Bias-dependent access resistance in the channel-length extraction of InGaAs fins

Result

Let a set of transistors with different drawn gate lengths L have, at vanishing drain voltage, the resistance

R_total = R₀ + a/V + b(L − D)/V.  (1)

Here V = V_GS − V_T > 0 is the gate overdrive, R₀ is the part of the series resistance that does not depend on the gate, a/V is the resistance of the gated access regions, and L − D > 0 is the physical gate length. The quantities R₀, a, b and D are independent of L and V, and a and b are positive.

The channel-length method draws R_total against L for several overdrives and reads the crossing of the extended lines as the length correction ΔL and the series resistance R_ext. For Eq. (1) all lines pass through the point

ΔL = D − a/b,  R_ext = R₀.  (2)

The method therefore misses the gated access resistance a/V and shifts the length correction by −a/b.

Problem

A model InGaAs fin transistor has a channel under the gate, an access region under the spacer on each side, and beyond these the doped extensions with their contacts. The electrons of the access regions are induced by the fringe field of the gate. All device parameters below are assumed, so the results are those of the model. Resistances refer to one fin.

Fin height: H = 40 nm
Fin width: W = 10 nm, with the top and both sidewalls gated
Effective gate capacitance per area: C_g = 1.5 µF/cm²
Electron mobility in channel and access regions: μ = 1000 cm²/(V s)
Drawn minus physical gate length: D = 6 nm
Length of each access region: L_a = 5 nm
Fringe capacitance per length at the gate edge: c₀ = 0.6 fF/µm
Decay length of the fringe coupling: λ = 10 nm
Resistance of both contacts and extensions together: R₀ = 1500 Ω

At a distance s from the gate edge the fringe capacitance per length is assumed to be c_a(s) = c₀/(1 + s/λ). Transport is by drift with constant mobility. The mobile charge per length is the local capacitance per length times the local overdrive. The threshold voltage V_T is the same for all gate lengths and, in parts 1 to 4, for the channel and the access regions.

The drawn lengths are 100, 200 and 400 nm, and the overdrives are 0.2, 0.3 and 0.5 V.

1. Derive Eq. (1) and evaluate a and b.
2. Compute the nine resistances and find the crossing of the lines.
3. Find the errors in the series resistance and the length correction. Can a fit to the same data remove them?
4. Find the mobility obtained from the slopes, and that obtained from a single device after subtracting R_ext.
5. Find the crossings if the threshold of the access regions lies below that of the channel by an assumed δ = 0.1 V.

Solution

1. Resistance of the fin

Let x run from source to drain, let φ(x) be the electron quasi-Fermi potential measured from the source terminal, and let c(x) be the local capacitance per length. The magnitude of the mobile charge per length is c(x)(V − φ), so the drain current is

I = μ c(x)(V − φ) dφ/dx.

The current is the same at every x. Divide by μc(x) and integrate over the channel and both access regions, at whose outer ends φ takes the values φ₁ and φ₂:

I K = (φ₂ − φ₁)[V − (φ₁ + φ₂)/2],  K = ∫ dx/(μc(x)).

As the drain voltage tends to zero, so do φ₁ and φ₂, and the resistance (φ₂ − φ₁)/I tends to K/V. Adding the contacts and extensions gives R_total = R₀ + K/V.

The channel has the length L − D and the uniform capacitance per length

c_ch = C_g(2H + W) = 1.35 fF/µm.

It contributes b(L − D) to K, with

b = 1/(μc_ch) = 7.41 Ω V/nm.

The unit follows from (V s/m²)(m/F) = Ω V/m, since 1 s/F = 1 Ω. The two access regions, each integrated from s = 0 to L_a, contribute

a = [2/(μc₀)] ∫ (1 + s/λ) ds = [2L_a/(μc₀)][1 + L_a/(2λ)] = 208 Ω V.

Hence K = a + b(L − D), which proves Eq. (1).

2. The lines and their crossing

At fixed V, Eq. (1) is the straight line R_total = mL + r, with slope m = b/V and intercept r = R₀ + (a − bD)/V. Its values are:

V (V) | R_total at 100 nm (Ω) | at 200 nm (Ω) | at 400 nm (Ω) | m (Ω/nm) | r (Ω)
0.2 | 6023 | 9727 | 17134 | 37.04 | 2319
0.3 | 4515 | 6985 | 11923 | 24.69 | 2046
0.5 | 3309 | 4791 | 7754 | 14.81 | 1828

Two lines with different overdrives V_i and V_j meet where

[a + b(L − D)](1/V_i − 1/V_j) = 0.

The second factor is not zero, so the first vanishes, and L = D − a/b. At this length Eq. (1) gives R_total = R₀. Neither coordinate contains V_i or V_j, so all lines share the point. This proves Eq. (2).

The first and third rows of the table give

ΔL = (r₃ − r₁)/(m₁ − m₃) = −22.1 nm,
R_ext = m₁ΔL + r₁ = 1500 Ω,

and the line of the second row passes through the same point.

The resistance R_total of Eq. (1) is plotted against the drawn length L for the three overdrives, with R₀, a, b and D fixed at the values of the model and the lines extended below the shortest device, L = 100 nm. At L = D = 6 nm, where the physical gate length vanishes, the lines are still apart, each lying a/V above R₀. They meet only at ΔL = −22.1 nm, where the negative extrapolated channel term cancels the access resistance and leaves R₀ = 1500 Ω.

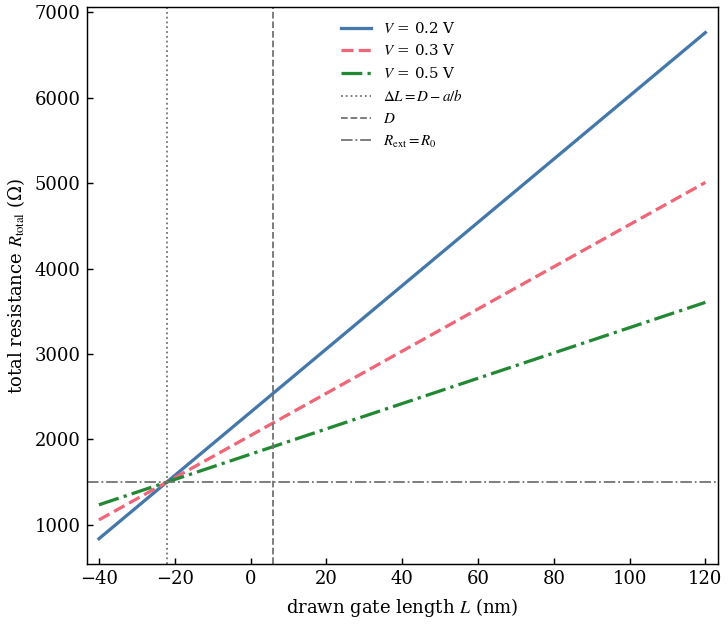

3. Errors of the extraction

The resistance outside the channel is R_S(V) = R₀ + a/V. The method returns R₀ and misses the fraction a/(a + R₀V) of it:

V (V) | a/V (Ω) | R_S (Ω) | fraction missed (%)
0.2 | 1042 | 2542 | 41.0
0.3 | 694 | 2194 | 31.6
0.5 | 417 | 1917 | 21.7

The length correction is too low by

a/b = 2L_a[1 + L_a/(2λ)] c_ch/c₀ = 28.1 nm.

This is the length of channel that has the same resistance as the two access regions together. It exceeds their combined length of 10 nm, because they hold less charge per length than the channel. It also exceeds D = 6 nm, so the extracted correction is negative, although the physical gate is shorter than the drawn one.

For any length ℓ, the replacement of a by a + bℓ and of D by D + ℓ leaves Eq. (1) unchanged at every L and V. The data thus fix R₀, b and the combination a − bD, and no fit to them can separate a from D. If D is known independently, the access term follows from

a = b(D − ΔL) = 208 Ω V.

4. Mobility

The slope m = b/V does not contain a. It returns the mobility of the model:

μ = 1/(mVc_ch) = 1000 cm²/(V s).

If instead R_ext is subtracted from the resistance of a single device and the remainder is assigned to the physical gate length, the apparent mobility is

μ_app = (L − D)/[c_ch V(R_total − R_ext)] = μ(L − D)/(L − D + a/b).

It is independent of V and lower than μ. For L = 400, 200 and 100 nm it is 933, 873 and 770 cm²/(V s). The missed access resistance thus appears as a mobility that falls with decreasing gate length, in a model whose mobility is constant.

5. Access regions with a lower threshold

The overdrive of the access regions is now V + δ. The integration of part 1, applied to each region separately, gives

R_total = R₀ + a/(V + δ) + b(L − D)/V.  (3)

Equate the resistances at V_i and V_j and divide by V_j − V_i:

a/[(V_i + δ)(V_j + δ)] + b(L − D)/(V_iV_j) = 0.

Solving for L and inserting it in Eq. (3) gives the crossing

ΔL = D − (a/b)V_iV_j/[(V_i + δ)(V_j + δ)],
R_ext = R₀ + aδ/[(V_i + δ)(V_j + δ)].  (4)

The lines for 0.2 and 0.3 V meet at −8.06 nm and 1674 Ω. Those for 0.3 and 0.5 V meet at −11.6 nm and 1587 Ω. For δ > 0 the ratio V/(V + δ) rises strictly with V, so three lines with different overdrives have no common point.

For δ = 0, Eq. (4) reduces to Eq. (2), and the lines meet in one point however large a is. A common crossing therefore does not prove that the series resistance is independent of the gate voltage.